# The harmonic oscillator with the primitive action at finite bead number

Path-integral Monte Carlo replaces the partition function of a quantum particle by an integral over a closed chain of $P$ positions, called beads. For a harmonic potential this integral is Gaussian and can be done for every $P$. The result gives the error caused by finite $P$ and determines how many beads a given accuracy requires.

## 1. Premises and notation

The derivation rests on four premises.

1. A single particle of mass $m$ moves in one dimension with the Hamiltonian $\hat H=\hat K+\hat V$, where $\hat K=\hat p^2/(2m)$, $V(x)=\tfrac12 m\omega^2x^2$ and $\omega>0$. Since there is one particle, no sum over permutations enters.
2. The particle is in canonical equilibrium at a temperature $T>0$, and $\beta=1/(k_BT)$.
3. The interval $\beta$ is divided into $P$ equal steps $\tau=\beta/P$, where $P$ is a positive integer. The step $\tau$ has the dimension of an inverse energy. Each step is represented by the primitive factorisation defined in Section 2.
4. The energy at finite $P$ is defined by $E_P=-\partial\ln Z_P/\partial\beta$, where $Z_P$ is the discretised partition function and the derivative is taken at fixed $P$, $m$ and $\omega$. Averages $\langle\cdots\rangle$ are integrals over the normalised weight of the chain and contain no sampling noise.

Two dimensionless variables are used throughout:

$$u=\beta\hbar\omega,\qquad \varepsilon=\tau\hbar\omega=\frac{u}{P}. \tag{1}$$

The first compares the vibrational quantum with the thermal energy. The second measures the step in units of $1/(\hbar\omega)$.

The symbols $Z$ and $E$ without a subscript denote the quantum values. The levels of $\hat H$ are $(n+\tfrac12)\hbar\omega$ with $n=0,1,2,\dots$, so the partition function is a geometric series, and the energy follows by differentiation:

$$Z=\sum_{n=0}^{\infty}e^{-(n+1/2)u}=\frac{1}{2\sinh(u/2)},\qquad E=-\frac{\partial\ln Z}{\partial\beta}=\frac{\hbar\omega}{2}\coth\frac u2 . \tag{2}$$

## 2. The primitive action

Because $\hat H$ commutes with itself, $e^{-\beta\hat H}=(e^{-\tau\hat H})^P$. The primitive factorisation replaces each factor by

$$\hat\rho_\tau=e^{-\tau\hat V/2}\,e^{-\tau\hat K}\,e^{-\tau\hat V/2}. \tag{3}$$

Expanding the three exponentials as formal power series and keeping the order of the operators gives

$$\hat\rho_\tau=1-\tau(\hat K+\hat V)+\frac{\tau^2}{2}\left(\hat K^2+\hat K\hat V+\hat V\hat K+\hat V^2\right)+O(\tau^3),$$

which agrees with the series of $e^{-\tau\hat H}$ through second order. We define $Z_P=\operatorname{Tr}\hat\rho_\tau^{\,P}$. Its convergence to $Z$ will follow from the closed form.

The potential factors in (3) are diagonal in position. The kinetic factor is diagonal in momentum, and inserting a complete set of momentum states turns its matrix element into a Gaussian Fourier integral:

$$\langle x|e^{-\tau\hat K}|x'\rangle=\int\frac{dp}{2\pi\hbar}\,e^{-\tau p^2/2m+ip(x-x')/\hbar}=\sqrt{\frac{m}{2\pi\hbar^2\tau}}\,\exp\left[-\frac{m(x-x')^2}{2\hbar^2\tau}\right].$$

Hence

$$\langle x|\hat\rho_\tau|x'\rangle=\sqrt{\frac{m}{2\pi\hbar^2\tau}}\,\exp\left[-\frac{m(x-x')^2}{2\hbar^2\tau}-\frac{\tau}{2}\bigl(V(x)+V(x')\bigr)\right]. \tag{4}$$

Now take the trace in the position basis and insert a complete set of position states between neighbouring factors. This produces $P$ integration variables $x_0,\dots,x_{P-1}$, and the trace closes the chain, $x_P\equiv x_0$. Each bead stands at the end of one link and at the start of the next, so its two half weights $\tau V/2$ add to $\tau V$. The result is

$$Z_P=\left(\frac{m}{2\pi\hbar^2\tau}\right)^{P/2}\int dx_0\cdots dx_{P-1}\;e^{-\mathcal S}, \tag{5}$$

with the dimensionless primitive action

$$\mathcal S=\sum_{k=0}^{P-1}\left[\frac{m(x_{k+1}-x_k)^2}{2\hbar^2\tau}+\frac{\tau m\omega^2x_k^2}{2}\right]. \tag{6}$$

The weight $e^{-\mathcal S}$ is positive. After normalisation it is the probability density that a Monte Carlo calculation samples.

## 3. Normal modes of the chain

Introduce the dimensionless coordinates $y_k=x_k\sqrt{m/(\hbar^2\tau)}$. The Jacobian $(\hbar^2\tau/m)^{P/2}$ cancels the dimensional part of the prefactor in (5). The link term of (6) becomes $\tfrac12(y_{k+1}-y_k)^2$, and the potential term becomes $\tfrac12\tau^2\hbar^2\omega^2y_k^2=\tfrac12\varepsilon^2y_k^2$. Therefore

$$Z_P=\int\frac{d^Py}{(2\pi)^{P/2}}\,\exp\left\{-\frac12\sum_{k=0}^{P-1}\left[(y_{k+1}-y_k)^2+\varepsilon^2y_k^2\right]\right\}. \tag{7}$$

The mass has dropped out, and $Z_P$ is a function of $\varepsilon$ and $P$.

Let $C$ be the cyclic shift matrix, $(Cy)_k=y_{k+1}$ with indices taken modulo $P$, and let $I$ be the unit matrix. The shift permutes the components, so $C^{\mathsf T}C=I$. The sum over links is the squared length of $(C-I)y$, which equals $y^{\mathsf T}(2I-C-C^{\mathsf T})y$. The exponent in (7) is thus $-\tfrac12y^{\mathsf T}Ay$ with the real symmetric matrix

$$A=(2+\varepsilon^2)I-C-C^{\mathsf T}. \tag{8}$$

This expression includes the two shortest chains. For $P=1$ the shift is the identity and $A=\varepsilon^2$. For $P=2$ both links join the same pair of beads, and the off-diagonal elements are $-2$.

The eigenvectors of $C$ are the discrete plane waves

$$v^{(j)}_k=\frac{e^{ik\varphi_j}}{\sqrt P},\qquad \varphi_j=\frac{2\pi j}{P},\qquad j=0,\dots,P-1,$$

where the values of $\varphi_j$ are fixed by the condition $v_P=v_0$. Shifting the index multiplies $v^{(j)}$ by $e^{i\varphi_j}$, and $C^{\mathsf T}=C^{-1}$ multiplies it by $e^{-i\varphi_j}$. These $P$ orthonormal vectors therefore diagonalise $A$, with the eigenvalues

$$\lambda_j=2+\varepsilon^2-2\cos\varphi_j=\varepsilon^2+4\sin^2\frac{\pi j}{P}. \tag{9}$$

The mode $j=0$ is a rigid displacement of the chain. It stretches no link and has $\lambda_0=\varepsilon^2$. Every eigenvalue is at least $\varepsilon^2>0$, so the integral (7) converges.

Since $A$ is real and symmetric, a real orthogonal transformation, whose Jacobian has modulus one, brings the quadratic form to $\sum_j\lambda_jq_j^2$. The integral then factorises:

$$Z_P=\prod_{j=0}^{P-1}\int_{-\infty}^{\infty}\frac{dq_j}{\sqrt{2\pi}}\,e^{-\lambda_jq_j^2/2}=\prod_{j=0}^{P-1}\lambda_j^{-1/2}=(\det A)^{-1/2}. \tag{10}$$

The normal coordinates $q_j$ are independent Gaussian variables with zero mean and $\langle q_j^2\rangle=1/\lambda_j$.

## 4. The partition function in closed form

To evaluate the product, define $\theta>0$ by $2\cosh\theta=2+\varepsilon^2$. With the identity $\cosh\theta=1+2\sinh^2(\theta/2)$ this definition reads

$$\sinh\frac\theta2=\frac\varepsilon2=\frac{\beta\hbar\omega}{2P},\qquad \cosh\frac\theta2=\sqrt{1+\frac{\varepsilon^2}{4}} . \tag{11}$$

The hyperbolic sine increases monotonically from zero without bound, so each $\varepsilon>0$ determines one $\theta$. Each eigenvalue can now be written through a squared modulus:

$$\lambda_j=2\cosh\theta-2\cos\varphi_j=e^{-\theta}\left(e^{2\theta}-2e^{\theta}\cos\varphi_j+1\right)=e^{-\theta}\left|e^{\theta}-e^{i\varphi_j}\right|^2 .$$

The numbers $e^{i\varphi_j}$ are the $P$ distinct roots of the polynomial $z^P-1$, whose leading coefficient is one. It follows that $\prod_j(z-e^{i\varphi_j})=z^P-1$ for every $z$. Setting $z=e^\theta$ gives

$$\det A=e^{-P\theta}\left(e^{P\theta}-1\right)^2=4\sinh^2\frac{P\theta}{2}.$$

Inserting this in (10) and taking the positive root, we obtain

$$\boxed{Z_P=\frac{1}{2\sinh(P\theta/2)},\qquad \sinh\frac\theta2=\frac{\beta\hbar\omega}{2P}} \tag{12}$$

No expansion in $\varepsilon$ was made between (5) and (12). The formula holds for every positive integer $P$ and every $T>0$.

For $P=1$ it gives $Z_1=1/u$. This is the classical partition function, the integral of $e^{-\beta H}$ over $dx\,dp/(2\pi\hbar)$. For $P=2$ it gives $Z_2=1/(2\sinh\theta)=1/(\varepsilon\sqrt{4+\varepsilon^2})$, in agreement with the determinant $(2+\varepsilon^2)^2-4$ of the two-bead matrix.

Because $\sinh(\theta/2)>\theta/2$ for positive $\theta$, equation (11) implies $\theta<\varepsilon$, that is,

$$P\theta<u . \tag{13}$$

Comparison of (12) with (2) then shows that $Z_P>Z$. The free energy $-k_BT\ln Z_P$ of the chain lies below the quantum free energy at every finite $P$.

## 5. The energy in closed form

At fixed $P$, the temperature enters (12) through $\theta$. Differentiating the first relation in (11) with respect to $\beta$ gives

$$\frac12\cosh\frac\theta2\;\frac{\partial\theta}{\partial\beta}=\frac{\hbar\omega}{2P},\qquad \frac{\partial\theta}{\partial\beta}=\frac{\hbar\omega}{P\cosh(\theta/2)} .$$

By the chain rule,

$$E_P=\frac{\partial}{\partial\beta}\ln\left(2\sinh\frac{P\theta}{2}\right)=\frac P2\coth\frac{P\theta}{2}\;\frac{\partial\theta}{\partial\beta},$$

and therefore

$$\boxed{E_P=\frac{\hbar\omega}{2}\,\frac{\coth(P\theta/2)}{\cosh(\theta/2)}} \tag{14}$$

For $P=1$ the ratio of hyperbolic functions reduces to $1/\sinh(\theta/2)=2/u$. Thus $E_1=k_BT$, the classical equipartition value.

## 6. Estimators whose mean is $E_P$

A Monte Carlo calculation obtains the energy as the average of a function of the bead positions, called an estimator. The integrand of (5) is an integrable Gaussian that depends smoothly on $\beta$, so it may be differentiated under the integral sign. With $\tau=\beta/P$, the prefactor is proportional to $\beta^{-P/2}$, the link term of the action to $1/\beta$, and the potential term to $\beta$. It follows that $E_P=\langle\mathcal E_{\rm th}\rangle$, with the thermodynamic estimator

$$\mathcal E_{\rm th}=\frac{P}{2\beta}-\frac{mP}{2\hbar^2\beta^2}\sum_k(x_{k+1}-x_k)^2+\frac1P\sum_kV(x_k). \tag{15}$$

The same derivative can be taken in the form (7), where $\beta$ enters through $\varepsilon^2$ and $\partial\varepsilon^2/\partial\beta=2\varepsilon^2/\beta$. This gives $E_P=\langle\mathcal E_{\rm vir}\rangle$, with the virial estimator

$$\mathcal E_{\rm vir}=\frac{\varepsilon^2}{\beta}\sum_ky_k^2=\frac{m\omega^2}{P}\sum_kx_k^2 . \tag{16}$$

The equality of the two means can be confirmed mode by mode. In normal coordinates, $\sum_ky_k^2=\sum_jq_j^2$ and $\sum_k(y_{k+1}-y_k)^2=\sum_j(\lambda_j-\varepsilon^2)q_j^2$. With $\langle q_j^2\rangle=1/\lambda_j$, equation (15) gives

$$\beta\langle\mathcal E_{\rm th}\rangle=\frac P2-\frac12\sum_j\frac{\lambda_j-\varepsilon^2}{\lambda_j}+\frac12\sum_j\frac{\varepsilon^2}{\lambda_j}=\sum_j\frac{\varepsilon^2}{\lambda_j},$$

and (16) gives the same sum directly. The energy therefore has the second representation

$$E_P=k_BT\sum_{j=0}^{P-1}\frac{\varepsilon^2}{\varepsilon^2+4\sin^2(\pi j/P)} . \tag{17}$$

The rigid displacement $j=0$ contributes the classical energy $k_BT$, and the other $P-1$ modes supply the excess over it. Since both estimators have the mean (14), they have the same discretisation error.

The action is invariant under a cyclic relabelling of the beads, so all beads have the same mean square position. Equation (16) then yields

$$\langle x^2\rangle_P=\frac{E_P}{m\omega^2}. \tag{18}$$

The mean potential energy is $E_P/2$ at every $P$. By the virial theorem the quantum oscillator has the mean square position $E/(m\omega^2)$, so this quantity has the same relative error as the energy.

## 7. Convergence at fixed temperature

Hold $u$ fixed and let $P$ grow, so that $\varepsilon=u/P\to0$. Expanding (11) gives

$$\theta=2\operatorname{arsinh}\frac\varepsilon2=\varepsilon-\frac{\varepsilon^3}{24}+O(\varepsilon^5),\qquad \frac{P\theta}{2}=\frac u2-\frac{u\varepsilon^2}{48}+O(\varepsilon^4).$$

Thus $P\theta\to u$ and $\cosh(\theta/2)\to1$, which proves that $Z_P\to Z$ and $E_P\to E$.

For the leading error of the partition function, use $d\ln\sinh z/dz=\coth z$ at $z=u/2$, with the shift $-u\varepsilon^2/48$ of the argument:

$$\ln\frac{Z_P}{Z}=\frac{u^3}{48P^2}\coth\frac u2+O(P^{-4}). \tag{19}$$

For the energy, divide (14) by the energy in (2):

$$\frac{E_P}{E}=\frac{Q}{\sqrt{1+\varepsilon^2/4}},\qquad Q=\frac{\coth(P\theta/2)}{\coth(u/2)} . \tag{20}$$

Since $d\ln\coth z/dz=-2/\sinh 2z$, the same shift of the argument gives $Q=1+u\varepsilon^2/(24\sinh u)+O(\varepsilon^4)$. The inverse square root is $1-\varepsilon^2/8+O(\varepsilon^4)$. Multiplying the two expansions,

$$\frac{E_P}{E}=1-\frac{u^2}{8P^2}\left(1-\frac{u}{3\sinh u}\right)+O(P^{-4}). \tag{21}$$

The ratio $u/\sinh u$ falls from 1 to 0 as $u$ increases, so the bracket rises from $2/3$ at high temperature to 1 at low temperature. The leading relative error is accordingly $\varepsilon^2/12$ in the first limit and $\varepsilon^2/8$ in the second.

At fixed $u$, both $P\theta=u\theta/\varepsilon$ and $\cosh(\theta/2)$ are even functions of $\varepsilon$ that are analytic at the origin. The expansions (19) and (21) therefore contain no odd powers of $1/P$. Doubling $P$ divides the leading error by four, so that it cancels in the combination

$$\frac{4E_{2P}-E_P}{3}=E+O(P^{-4}). \tag{22}$$

## 8. The low-temperature limit

The limit $T\to0$ depends on whether the step or the number of beads is held fixed.

**Fixed step.** The hyperbolic cotangent of a positive argument is decreasing and exceeds one. Together with (13), this confines the factor $Q$ of (20) to

$$1<Q<\coth\frac{P\theta}{2}=1+\frac{2}{e^{P\theta}-1}. \tag{23}$$

If $\varepsilon$ is fixed, so is $\theta$, while $P=u/\varepsilon$ grows as the temperature falls. The upper bound in (23) then tends to one exponentially, and

$$\frac{E_P}{E}\to\frac{1}{\sqrt{1+\varepsilon^2/4}}=1-\frac{\varepsilon^2}{8}+\frac{3\varepsilon^4}{128}-\cdots, \tag{24}$$

where the binomial series converges for $\varepsilon<2$. Keeping its first correction gives

$$\boxed{\frac{E_P}{E}\simeq1-\frac18\left(\frac{\beta\hbar\omega}{P}\right)^2} \tag{25}$$

By (23) and (24), the omitted terms are small compared with the retained correction when $e^{-P\theta}\ll\varepsilon^2\ll1$. These conditions call for a low temperature and a small step together.

**Fixed number of beads.** Each term of the sum (17) is at most one, so

$$E_P\le P\,k_BT . \tag{26}$$

As $T\to0$ at fixed $P$, the variable $\varepsilon$ diverges and every term tends to one. The energy approaches $Pk_BT$ and vanishes with $T$, whereas the quantum energy tends to $\hbar\omega/2$. A chain with a fixed number of beads therefore loses the whole zero-point energy in this limit.

Every curve of fixed $P$ in the figure falls towards zero on cooling, while the quantum energy levels off at $\hbar\omega/2$. The curves show (14) and (2) against $k_BT/\hbar\omega$ for $P=$ 1, 4, 16 and 64. More beads only postpone the fall: for the longer chains, multiplying $P$ by four moves it to a temperature four times lower.

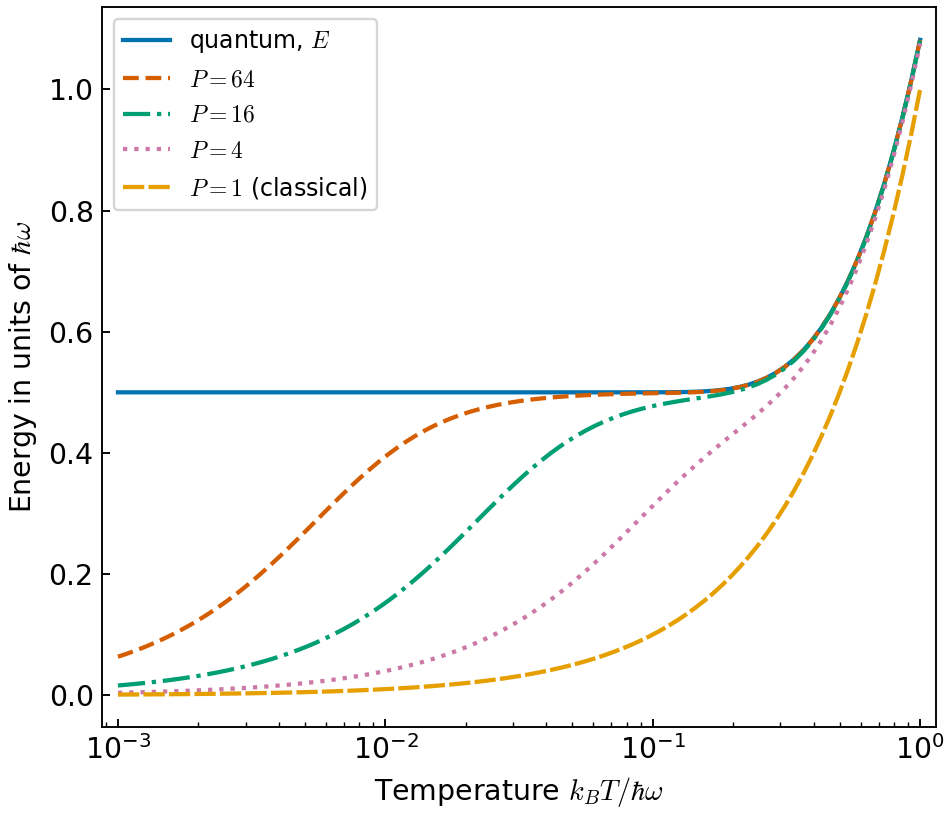

## 9. The number of beads required

The dependence of $P$ on temperature can be established without a series expansion. Put $s=\theta/2$, so that $u/2=P\sinh s$ by (11). Equation (20) becomes

$$\frac{E_P}{E}=\frac{\tanh(P\sinh s)}{\cosh s\;\tanh(Ps)} .$$

A lower bound follows from $\sinh s>s$: the hyperbolic tangent in the numerator exceeds the one in the denominator, so $E_P/E>1/\cosh s$.

For an upper bound, note that $\tanh z$ is strictly concave for $z>0$ and vanishes at the origin. Hence $(\tanh z)/z$ decreases strictly from 1 to 0, and $\tanh(cz)<c\tanh z$ for $c>1$. Choosing $z=Ps$ and $c=(\sinh s)/s$ gives $E_P/E<(\tanh s)/s$.

In terms of the relative energy deficit $\Delta_P=1-E_P/E$, the two bounds are

$$0<1-\frac{\tanh s}{s}<\Delta_P<1-\frac{1}{\cosh s},\qquad s=\operatorname{arsinh}\frac\varepsilon2 . \tag{27}$$

The primitive action thus underestimates the oscillator energy at every finite $P$ and every $T>0$. Both bounds are functions of the single variable $\varepsilon$. For small $\varepsilon$ they reduce to $\varepsilon^2/12$ and $\varepsilon^2/8$, the two limits found from (21).

Now require $\Delta_P\le\delta$ for a tolerance $0<\delta<1$. A sufficient condition is that the upper bound in (27) not exceed $\delta$. By (11) this means $1+\varepsilon^2/4\le(1-\delta)^{-2}$, or

$$\varepsilon\le\varepsilon_{\rm suf}=\frac{2\sqrt{\delta(2-\delta)}}{1-\delta}. \tag{28}$$

A necessary condition is that the lower bound be less than $\delta$. Since $(\tanh s)/s$ is monotonic, this means

$$\varepsilon<\varepsilon_{\rm nec}=2\sinh s_\delta,\qquad\text{where}\qquad\frac{\tanh s_\delta}{s_\delta}=1-\delta . \tag{29}$$

With $P=u/\varepsilon$, the smallest bead number that meets the tolerance satisfies

$$\frac{\beta\hbar\omega}{\varepsilon_{\rm nec}}<P_{\min}\le\left\lceil\frac{\beta\hbar\omega}{\varepsilon_{\rm suf}}\right\rceil, \tag{30}$$

where $\lceil\cdots\rceil$ denotes rounding up to an integer. Neither threshold depends on temperature. **At fixed relative accuracy of the energy, $P$ must therefore grow in proportion to $\beta\hbar\omega$ as the temperature is lowered.** For small $\delta$ the thresholds are $\varepsilon_{\rm suf}\simeq\sqrt{8\delta}$ and $\varepsilon_{\rm nec}\simeq\sqrt{12\delta}$, and the sufficient bead number is $P\simeq\beta\hbar\omega/\sqrt{8\delta}$, as (25) also gives.

## 10. Numerical illustration: a hydrogen local mode

Consider a model of a hydrogen atom at an interstitial site of a palladium contact layer. The host atoms are held fixed, and the site is represented by an isotropic harmonic well with an assumed vibrational quantum $\hbar\omega$ of 60 meV. The mass is 1.008 amu and the temperature is 77 K. The numbers below are properties of this model.

In an isotropic well the action is a sum of three terms of the form (6), one for each Cartesian direction. The partition function is $Z_P^3$ and the energy is $3E_P$, so the relative deficit $\Delta_P$ is the same as in one dimension. Energies and displacements are quoted per direction.

The thermal energy is $k_BT=$ 6.64 meV, which gives $u=$ 9.04. The quantum energy (2) is $E=$ 30.007 meV. The table lists $\varepsilon$, the energy (14), the deficit and its low-temperature estimate from (25).

| $P$ | $\varepsilon$ | $E_P$ (meV) | $\Delta_P$ | $\varepsilon^2/8$ |
|---|---|---|---|---|
| 1 | 9.04 | 6.64 | 0.779 | 10.2 |
| 2 | 4.52 | 12.18 | 0.594 | 2.56 |
| 4 | 2.26 | 19.90 | 0.337 | 0.639 |
| 8 | 1.13 | 26.13 | 0.129 | 0.160 |
| 16 | 0.565 | 28.88 | 0.0377 | 0.0399 |
| 32 | 0.283 | 29.71 | 0.00983 | 0.00998 |
| 64 | 0.141 | 29.93 | 0.00248 | 0.00250 |

In the first three rows $\varepsilon>2$, outside the range in which the series (24) converges. Between the last two rows the deficit falls by a factor of 3.96, close to the factor of four predicted by (21). Combining these two rows according to (22) gives 30.006 meV and reduces the deficit to 3.7 × 10⁻⁵.

For the tolerance $\delta=$ 0.01, equations (28) and (29) give $\varepsilon_{\rm suf}=$ 0.285 and $\varepsilon_{\rm nec}=$ 0.350. By (30), the smallest adequate bead number lies between 26 and 32. Evaluating (14) for each integer in this interval gives $P_{\min}=$ 32. With that many beads, the root-mean-square displacement from (18) is 0.1850 Å, compared with the quantum value of 0.1859 Å and the classical, one-bead value of 0.0874 Å.